\section*{What moves the ion current to a cylindrical probe?}

\textbf{Question.} A long cylindrical probe of radius $R=$ 1 mm stands in a model process plasma of O$_2^+$ ions (31.998 amu) and electrons. It is held at $-V$ relative to the plasma, with $V=$ 20 V. Assumed plasma values: density $n_0=$ 10¹⁷ m$^{-3}$, electron temperature $T=$ 3 eV (in energy units), ion energy $E_0=$ 0.1 eV. One item is changed at a time:
\begin{enumerate}
\item $E_0$ is doubled.
\item $T$ is doubled.
\item O$_2^+$ is replaced by NO$^+$ (30.006 amu).
\item $V$ is doubled.
\item The thin sheath gives way to a wide potential well.
\end{enumerate}
Which way, and how far, does the ion current per length $I/L$ move?

\subsection*{Premises}
\begin{itemize}
\item Ions are singly charged, of mass $M$, and collisionless. $E_0$ is their total energy of motion perpendicular to the axis, with $\phi=0$ far away, where their perpendicular directions are isotropic.
\item The probe absorbs every ion that reaches it. No ions are trapped.
\item $J$ is the angular momentum about the axis. $I$ counts ions only, positive towards the probe.
\end{itemize}

\subsection*{Absorption radius, current, density}
An ion can be at radius $r$ only if $J^2\le G(r)$, where
\begin{equation}
G(r)=2Mr^2\,(E_0-e\phi). \label{G}
\end{equation}
Let $J_0^2$ be the minimum of $G$ for $r\ge R$, reached at $r_0$, and let $G$ fall monotonically from infinity to $r_0$. Ions with $|J|<J_0$ reach the probe; those with $|J|>J_0$ turn back outside $r_0$. Define
\begin{equation}
s(r)=\frac{J_0}{r\sqrt{2M(E_0-e\phi)}} . \label{s}
\end{equation}
Then $s(r_0)=1$, and $ds/dr=0$ there if $r_0>R$.

The distribution is $f=(n_0M/2\pi)\,\delta(E-E_0)$ on populated orbits. Since $d^2v=dE\,d\theta/M$, each populated direction $\theta$, measured from the radial line, carries density $n_0/2\pi$ per radian at any $r$. Absorbed ions have $|\sin\theta|<s$. Outside $r_0$ their outward directions are empty; inside $r_0$ their inward directions alone are filled:
\begin{equation}
\frac{n_i}{n_0}=
\begin{cases}
1-\frac1\pi\arcsin s, & r>r_0,\\[2pt]
\frac1\pi\arcsin s, & R\le r<r_0 .
\end{cases} \label{n}
\end{equation}
The inward flux of absorbed ions, integrated over $\theta$ and multiplied by $2\pi r e$, gives
\begin{equation}
\frac{I}{L}=\frac{2en_0J_0}{M}. \label{I}
\end{equation}

\subsection*{Closing the problem: thin sheath}
For changes 1 to 4 take the limit of zero Debye length compared with $R$: a quasineutral plasma reaches down to a sheath of zero thickness at $r=R$. Electrons obey $n_e=n_0e^{-y}$ with $y=-e\phi/T$. Put $\varepsilon=E_0/T$. Setting $n_i=n_e$ turns both branches of \eqref{n} into $s=\sin(\pi e^{-y})$, so
\begin{equation}
r=\frac{J_0}{\sqrt{2MT}\;h(y)},\qquad h(y)=\sqrt{\varepsilon+y}\,\sin(\pi e^{-y}). \label{r}
\end{equation}
As $y$ grows from 0, $r$ falls from infinity. At $y=\ln2$ the density is $n_0/2$ and $s=1$: this is $r_0$. The plasma solution ends where $dr/dy=0$, at the maximum of $h$. With $x=\pi e^{-y}$ this is
\begin{equation}
\frac{1}{2(\varepsilon+y_s)}=x_s\cot x_s . \label{ys}
\end{equation}
For $y\le\ln2$ the right side is not positive, so there is no root. Beyond $\ln2$ it rises from 0 towards 1 while the left side falls towards 0, so there is one root, $y_s>\ln2$. Placing this edge at $r=R$ gives, with $g=h(y_s)$,
\begin{equation}
J_0=R\sqrt{2MT}\,g,\qquad
\frac{I}{L}=2en_0R\sqrt{\frac{2T}{M}}\;g,\qquad
\frac{r_0}{R}=\frac{g}{\sqrt{\varepsilon+\ln2}} . \label{final}
\end{equation}
Within the sheath $r$ stays at $R$ while $-e\phi$ grows, so $G$ rises and $J_0$ remains the minimum.

\subsection*{Prediction by reasoning}
Because $g$ is a maximum over $y$, the shift of $y_s$ does not enter its first derivative:
\begin{equation}
\frac{d\ln g}{d\varepsilon}=\frac{1}{2(\varepsilon+y_s)} .
\end{equation}
Hence, with the other inputs fixed,
\begin{equation}
p_E=\frac{\partial\ln I}{\partial\ln E_0}=\frac{\varepsilon}{2(\varepsilon+y_s)},\qquad
p_T=\frac{\partial\ln I}{\partial\ln T}=\frac{y_s}{2(\varepsilon+y_s)} . \label{p}
\end{equation}
The exponents add to $1/2$. Each is half the share that $E_0$, or the fall $y_sT$ through the plasma, has in the ion energy at the sheath edge.

Here $y_s=$ 0.984, $p_E=$ 0.0164 and $p_T=$ 0.484.

\textbf{1. $E_0$ doubled.} The current rises, but far less than the factor $\sqrt2$ of the initial ion speed. In \eqref{ys} a larger $\varepsilon$ lowers $y_s$ and raises $\varepsilon+y_s$. So $p_E$ grows along the way, while the slope $d\ln g/d\varepsilon$ falls. The gain in $\ln I$ lies between $p_E\ln2$ and $p_E$: a rise between 1.14\,\% and 1.65\,\%. The edge density $n_0e^{-y_s}$ rises. The absorption radius shrinks, since
\begin{equation}
\frac{d\ln(r_0/R)}{d\varepsilon}=\frac{1}{2(\varepsilon+y_s)}-\frac{1}{2(\varepsilon+\ln2)}<0 .
\end{equation}

\textbf{2. $T$ doubled.} The current rises strongly. As $\varepsilon$ halves, $p_T$ grows but stays below $1/2$. The rise lies between 39.8\,\% and 41.4\,\%. The absorption radius grows and the edge density falls.

\textbf{3. NO$^+$ for O$_2^+$.} Neither $\varepsilon$ nor \eqref{ys} contains $M$, so $r_0$ and the density profile stay put. The current rises as $M^{-1/2}$, although $J_0$ falls as $M^{1/2}$.

\textbf{4. $V$ doubled.} No change. $J_0$ is set at $r_0$, outside the sheath, and the added voltage falls within the sheath.

\subsection*{Check by calculation}
Solving \eqref{ys} anew for each case and inserting the root in \eqref{final}:

\begin{center}
\begin{tabular}{lcccc}
Case & $I/L$ (A/m) & change (\%) & $r_0/R$ & edge $n_i/n_0$\\
\hline
base & 0.1268 & --- & 1.092 & 0.3738\\
$E_0$ doubled & 0.1289 & 1.63 & 1.085 & 0.3775\\
$T$ doubled & 0.1779 & 40.3 & 1.095 & 0.3720\\
NO$^+$ & 0.1310 & 3.27 & 1.092 & 0.3738\\
$V$ doubled & 0.1268 & 0 & 1.092 & 0.3738
\end{tabular}
\end{center}

The first two changes fall inside their predicted intervals.

\subsection*{Change 5: a wide potential well}
\textbf{Reasoning.} Since $J_0^2$ is the minimum of $G$, it cannot exceed $G(R)$. For given $n_0$, $M$, $R$, $E_0$ and $V$, the current is therefore largest when $G$ is smallest at the probe. This is the orbital-motion-limited (OML) case:
\begin{equation}
\frac{I}{L}=2en_0R\sqrt{\frac{2(E_0+eV)}{M}} . \label{oml}
\end{equation}
Leaving the thin sheath for this case must raise the current, and the bias now matters.

\textbf{Calculation.} Replace the quasineutral solution by the assumed profile $\phi=-VR/r$. Then
\begin{equation}
\frac{dG}{dr}=2M\,(2E_0r+eVR)>0 ,
\end{equation}
so the minimum is at $r=R$ and \eqref{oml} applies. With the base values $I/L=$ 0.353 A/m, which is 2.78 times the thin-sheath current. Doubling $V$ in this well adds 41.2\,\%, where it added nothing before. The same step in bias thus separates the two cases: the current follows $V$ when $G$ is smallest at the surface, and ignores it when the minimum lies outside a thin sheath.

The ion current per length $I/L$ is plotted against the bias $V$ for O$_2^+$ in the wide well and in the thin-sheath limit, the latter at $T=$ 3 eV and at twice that value, with $R=$ 1 mm, $n_0=$ 10¹⁷ m$^{-3}$ and $E_0=$ 0.1 eV held fixed. Both thin-sheath lines are flat, and doubling $T$ lifts the line as a whole. The curve for the wide well climbs with $V$ and lies above both over the whole range shown.

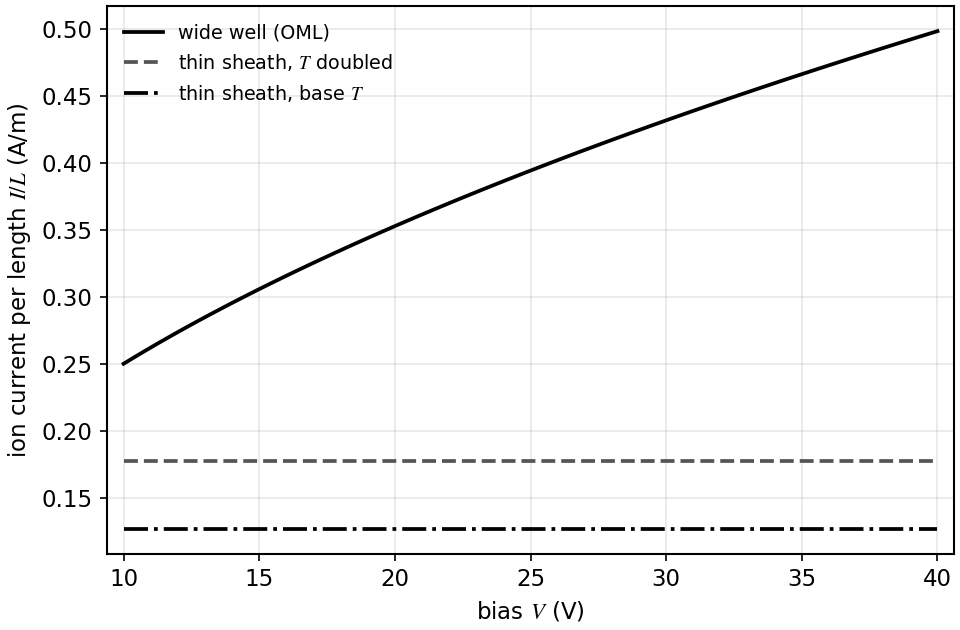

